Dear colleague,

Take $N$ real spins on the sphere $\sum_i s_i^2=N$, an integer $p\ge3$, and the energy
\begin{equation}
H(s)=-\sum_{i_1,\dots,i_p=1}^{N} g_{i_1\dots i_p}\,s_{i_1}\cdots s_{i_p}.
\end{equation}
The $g$ are frozen, independent Gaussian variables of zero mean and variance $J^2/(2N^{p-1})$. The total coupling of $p$ distinct spins, a sum of $p!$ of them, thus has variance $p!\,J^2/(2N^{p-1})$. I set $J=k_B=1$ and $\beta=1/T$, and denote the average over couplings by an overbar, so that
\begin{equation}\label{cov}
\overline{H(s)H(s')}=\frac N2\left(\frac{s\cdot s'}{N}\right)^p .
\end{equation}
The results hold for $N\to\infty$ under three premises, which I state where they enter.

At a stationary point on the sphere, $\nabla H=\lambda s$. Euler's theorem gives $s\cdot\nabla H=pH$, so $\lambda=pE$ with $E=H/N$. The Hessian on the sphere is therefore $M-pE\,\mathbf 1$, where $M$ holds the second derivatives of $H$ along the tangent directions. Differentiating \eqref{cov} at $s'=s$ shows that $H$, the tangent gradient and $M$ are uncorrelated, hence independent, that each gradient component has variance $p/2$, and that
\begin{equation}
\overline{M_{ij}M_{kl}}=\frac{b^2}{N}\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}),\qquad b^2=\frac{p(p-1)}2 .
\end{equation}
By Wigner's semicircle law the eigenvalues of $M$ fill $[-2b,2b]$ with density $\rho(\mu)=\sqrt{4b^2-\mu^2}/(2\pi b^2)$. The Hessian spectrum starts at $-pE-2b$, which vanishes at the threshold energy
\begin{equation}\label{eth}
E_{\rm th}=-\sqrt{\frac{2(p-1)}{p}} .
\end{equation}
Typical stationary points below $E_{\rm th}$ are minima; those above it have a finite fraction of unstable directions.

The complexity $\Sigma(E)$ is defined by writing the number of stationary points at energy $E$ as $e^{N\Sigma}$. My first premise is that $\Sigma$, where positive, follows from the average number, with the Hessian determinant evaluated on the density $\rho$. To exponential order, the Kac--Rice formula gives this average as a product of four factors: the area $(2\pi e)^{N/2}$ of the sphere, the probability density $(\pi p)^{-N/2}$ of a vanishing gradient, the probability density $e^{-NE^2}$ of the energy, and the determinant $e^{NL}$. Here $L=\int\rho(\mu)\ln(x+\mu)\,d\mu$ and $x=-pE\ge2b$.

Put $x=b(w+1/w)$ with $0<w\le1$. The resolvent of the semicircle is
\begin{equation}
\frac{dL}{dx}=\frac{x-\sqrt{x^2-4b^2}}{2b^2}=\frac wb .
\end{equation}
Integrating with $dx=b(1-w^{-2})\,dw$, and requiring $L-\ln x\to0$ as $w\to0$, gives $L=\ln(b/w)+w^2/2$. In terms of $y=w^2/(p-1)$, which runs over $0<y\le1/(p-1)$, the energy and the complexity $\Sigma=\frac12\ln(2e/p)-E^2+L$ become
\begin{equation}\label{sigma}
E=\mathcal E(y)\equiv-\frac{1+(p-1)y}{\sqrt{2py}},\qquad
\Sigma=\frac12\left[y-1-\ln y-\frac{(1-y)^2}{py}\right].
\end{equation}
Both increase with $y$, since
\begin{equation}\label{slope}
\frac{d\mathcal E}{dy}=\frac{1-(p-1)y}{2y\sqrt{2py}},\qquad
\frac{d\Sigma}{dy}=\frac{(1-y)[1-(p-1)y]}{2py^2}.
\end{equation}
At the threshold, $y=1/(p-1)$, the complexity is
\begin{equation}\label{sth}
\Sigma_{\rm th}=\frac12\ln(p-1)-\frac{p-2}{p}.
\end{equation}
This is positive, because it vanishes at $p=2$ and its derivative in $p$ is $(p-2)^2/[2p^2(p-1)]$. Since $\Sigma\to-\infty$ as $y\to0$, there is a single zero $y_0<1/(p-1)$. Below $E_0=\mathcal E(y_0)$ the average number is exponentially small, and by Markov's inequality so is the probability of finding a minimum. The exponentially numerous minima thus occupy $E_0<E<E_{\rm th}$.

To heat a minimum $s^*$, surround it with the band $s=\sqrt q\,s^*+\sqrt{1-q}\,u$, where $u\perp s^*$ and $u^2=N$. Two typical points of the band have overlap $s\cdot s'/N=q$. My second premise is that each metastable state is such a band, with $q$ at a local minimum of its free energy, and that its partition function may be replaced by the average over couplings at given $E$ and vanishing gradient.

Expand $H$ in powers of $u$. The constant term is $Nq^{p/2}E$, and the linear term vanishes because $s^*$ is stationary. The remainder is independent of both. For two vectors $u,u'$ of overlap $r$, its covariance is \eqref{cov} with those two orders removed, namely $N\xi(r)$ with
\begin{equation}
\xi(r)=\tfrac12\left\{[q+(1-q)r]^p-q^p-pq^{p-1}(1-q)r\right\}.
\end{equation}
The Gaussian average of its Boltzmann factor is $e^{N\beta^2\xi(1)/2}$, and the band covers a fraction $(1-q)^{N/2}$ of the sphere. With entropy measured from that of the whole sphere, the free energy per spin of a state is
\begin{equation}\label{tap}
f=q^{p/2}E-\frac T2\ln(1-q)-\frac\beta4\left[1+(p-1)q^p-pq^{p-1}\right].
\end{equation}
Its value at $q=0$, which is $-\beta/4$, belongs to the paramagnet.

The mean square of the band's partition function, divided by its squared mean, is an integral over $r$ of $\exp N[\frac12\ln(1-r^2)+\beta^2\xi(r)]$. Near $r=0$ the bracket is $-\frac12[1-(p-1)Y]r^2$, where $Y=\frac p2\beta^2(1-q)^2q^{p-2}$. Stability of the average against these fluctuations requires $Y\le1/(p-1)$. Differentiating \eqref{tap} gives
\begin{equation}
\frac{\partial f}{\partial q}=\frac p2\,q^{p/2-1}\left[E-\mathcal E(Y)\right].
\end{equation}
As $\mathcal E$ is monotonic in the allowed range, stationarity means $Y=y$:
\begin{equation}\label{state}
y=\frac p2\,\beta^2(1-q)^2q^{p-2}.
\end{equation}
The solution is a minimum of $f$ when $Y$ decreases with $q$, that is, for $q>(p-2)/p$. A state therefore survives heating until $q$ reaches this bound, at
\begin{equation}\label{tmax}
T_{\max}^2=\frac{2}{py}\left(\frac{p-2}{p}\right)^{p-2}.
\end{equation}

Together the states contribute $\int dE\,e^{N(\Sigma-\beta f)}$ to the partition function, and by Laplace's method the largest exponent dominates. Because $f$ is stationary in $q$, we have $df/dE=q^{p/2}$. Equation \eqref{slope} gives $d\Sigma/dE=(1-y)\sqrt{2/(py)}$, and \eqref{state} gives $\beta q^{p/2}=\sqrt{2y/p}\;q/(1-q)$. Hence
\begin{equation}\label{m}
m\equiv T\,\frac{d\Sigma}{df}=\frac{(1-y)(1-q)}{yq}.
\end{equation}
The exponent grows with $E$ while $m>1$. It is stationary at $m=1$, that is, at $y=1-q$, where \eqref{state} becomes
\begin{equation}\label{plateau}
T^2=\frac p2\,q^{p-2}(1-q).
\end{equation}
The logarithmic derivative of the right side, $(p-2)/q-1/(1-q)$, vanishes at its maximum, which defines
\begin{equation}\label{td}
q_d=\frac{p-2}{p-1},\qquad
T_d=\sqrt{\frac{p\,(p-2)^{p-2}}{2\,(p-1)^{p-1}}}.
\end{equation}
Above $T_d$, equation \eqref{plateau} has no root. Below $T_d$, the condition $y=1-q\le1/(p-1)$ selects the root $q>q_d$, which grows on cooling. Raising $E$ lowers $q$ and takes $m$ downward through 1 at this root, so the exponent has its maximum there.

At $T_d$ itself $y=1/(p-1)$, so the dominant states are the threshold states. Since $q_d>(p-2)/p$, they have $T_{\max}>T_d$, and by \eqref{tmax} deeper states last longer still. Metastable states thus exist above $T_d$, which is the highest temperature at which their sum has a stationary point.

At the root, write $A=q+q^2/[p(1-q)]$. Substitution gives $\beta q^{p/2}E=-A$ and $\beta^2\xi(1)/2=\beta^2/4-A/2$, so \eqref{sigma} and \eqref{tap} reduce to
\begin{equation}\label{seq}
\Sigma=-\tfrac12\left[\ln(1-q)+A\right],\qquad f-T\Sigma=-\frac\beta4 .
\end{equation}
The dominant states together reproduce the paramagnetic free energy, which therefore has no singularity at $T_d$.

On cooling, $y=1-q$ falls, and the complexity decreases from $\Sigma_{\rm th}$ until it vanishes at $q_K=1-y_0$. This defines the static transition:
\begin{equation}\label{tk}
\ln(1-q_K)+q_K+\frac{q_K^2}{p(1-q_K)}=0,\qquad
T_K^2=\frac p2\,q_K^{p-2}(1-q_K).
\end{equation}
Because $q_K>q_d$, we have $T_K<T_d$. Below $T_K$ no deeper states are available, and the sum stays at $y=y_0$. Then \eqref{state} makes $q$ rise on cooling, and \eqref{m} makes $m$ fall from its value 1 at $T_K$.

This $m$ is the one-step Parisi parameter. Averaging a product of replicas with \eqref{cov} gives their overlap matrix $Q$ the weight $\exp N[\frac14\beta^2\sum_{a,a'}Q_{aa'}^p+\frac12\ln\det Q]$. Take unit diagonal, overlap $q$ within blocks of size $m$, and zero between blocks. Each block has one eigenvalue $1-q+mq$ and $m-1$ eigenvalues $1-q$. The free energy $\phi$ per spin and replica, continued to real $m$, obeys
\begin{equation}
\beta\phi=-\frac{\beta^2}{4}\left[1-(1-m)q^p\right]-\frac12\ln(1-q)-\frac1{2m}\ln\frac{1-q+mq}{1-q}.
\end{equation}
Differentiating, and inserting \eqref{state} and \eqref{m}, for which $1-q+mq=(1-q)/y$, you find $\partial_q\phi=0$ and $m^2\partial_m(\beta\phi)=\Sigma$. The states with $\Sigma=0$ thus form a one-step saddle point, which reaches $m=1$ at $T_K$.

For the dynamics, take overdamped Langevin motion with unit mobility, started in equilibrium at $T>T_K$, and let $C(t)=\langle s(t)\cdot s(0)\rangle/N$, with brackets for the thermal average. My third premise is that $C$ decreases monotonically and that each spin obeys a linear Langevin equation in which the others supply a Gaussian force. Its correlation is $\frac p2C^{p-1}$, the gradient covariance from \eqref{cov}. The fluctuation--dissipation theorem then requires the friction kernel $\frac p2\beta C^{p-1}$, and equipartition with $\langle s_i^2\rangle=1$ requires the spring constant $T$. Multiplying the equation by $s_i(0)$ and averaging gives the schematic mode-coupling equation
\begin{equation}\label{mct}
\dot C(t)+TC(t)+\frac{p}{2T}\int_0^t C(t-t')^{p-1}\,\dot C(t')\,dt'=0,\qquad C(0)=1 .
\end{equation}
If $C\to q$, the integral tends to $q^{p-1}(q-1)$, so either $q=0$ or $q$ solves \eqref{plateau}. Moreover, $C(t-t')\ge C(t)$ and $\dot C\le0$ imply
\begin{equation}
\dot C\ge\frac CT\left[\frac p2\,C^{p-2}(1-C)-T^2\right],
\end{equation}
so $C$ cannot cross a root of \eqref{plateau}. It decays to zero above $T_d$ and stops at the largest root for $T\le T_d$. The dynamical transition is therefore at $T_d$, where the plateau of $C$ jumps from zero to $q_d$, and the plateau height is the overlap of the dominant states.

For numbers, let your sample be a model molecular liquid whose normalised density correlator is assumed to obey \eqref{mct} with $p=3$; the results belong to this model and to no particular substance. Then $q_d=1/2$, $q_K=0.645$ and $\Sigma_{\rm th}=0.0132$. In units of $J$, the minima lie between $E_0=-1.172$ and $E_{\rm th}=-1.155$, while $k_BT_d=0.612$ and $k_BT_K=0.586$. Suppose you read a plateau $q=0.6$ at 280~K, a made-up reading. Fitting \eqref{plateau} to it fixes $J/k_B=467$~K, hence $T_d=286$~K and $T_K=273$~K, and \eqref{seq} gives $\Sigma=0.00815$ at the temperature of the reading.

Deeper states dominate at lower temperatures yet survive to higher ones, as you see in the figure, drawn for $p=3$ and energies from $E_0$ to $E_{\rm th}$. The lower curve, the temperature \eqref{plateau} with $q=1-y$ at which the states of energy $E$ dominate, climbs from $T_K$ to $T_d$. The upper curve, their limit of survival \eqref{tmax}, falls from $k_BT_{\max}/J=0.791$ for the deepest states to $0.667$ at the threshold, and so stays above $T_d$ throughout.

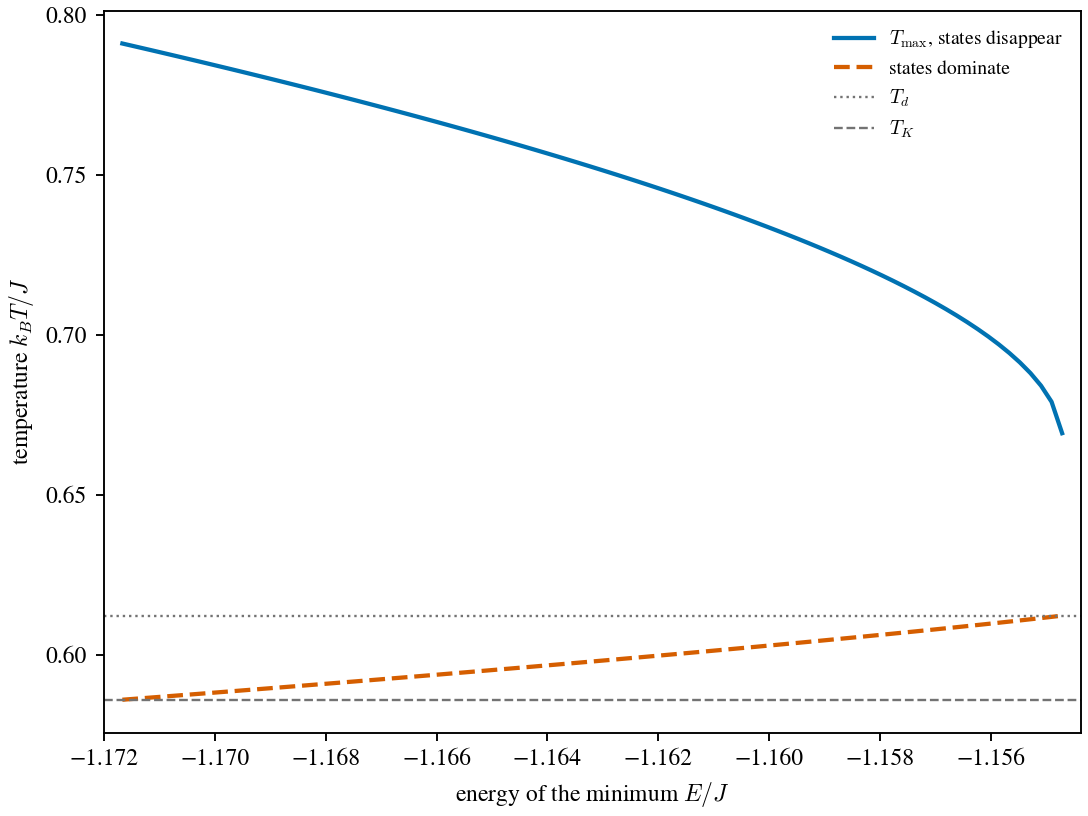

The mosaic estimate adds activated escape to the model. Assume a configurational entropy $\nu k_B\Sigma$ per molecule with $\nu=100$, and assume that changing the state of a region of $n$ molecules costs a mismatch free energy $vk_BT\sqrt n$ with $v=8$. The net cost is
\begin{equation}
\Delta F(n)=k_BT\left(v\sqrt n-\nu\Sigma\,n\right).
\end{equation}
It returns to zero at the mosaic size $n^*=(v/\nu\Sigma)^2$ and peaks at $n^*/4$. Assuming Arrhenius passage over this peak, with an assumed attempt time $\tau_0=1$~ps, gives
\begin{equation}
\ln\frac{\tau}{\tau_0}=\frac{v^2}{4\nu\Sigma}.
\end{equation}
This is the Adam--Gibbs dependence on the inverse configurational entropy, and it diverges at $T_K$. At 280~K your model liquid has an entropy of $0.815\,k_B$ per molecule, mosaic cells of 96 molecules, a barrier of $19.6\,k_BT$, and a plateau that lasts for $\tau=0.34$~ms.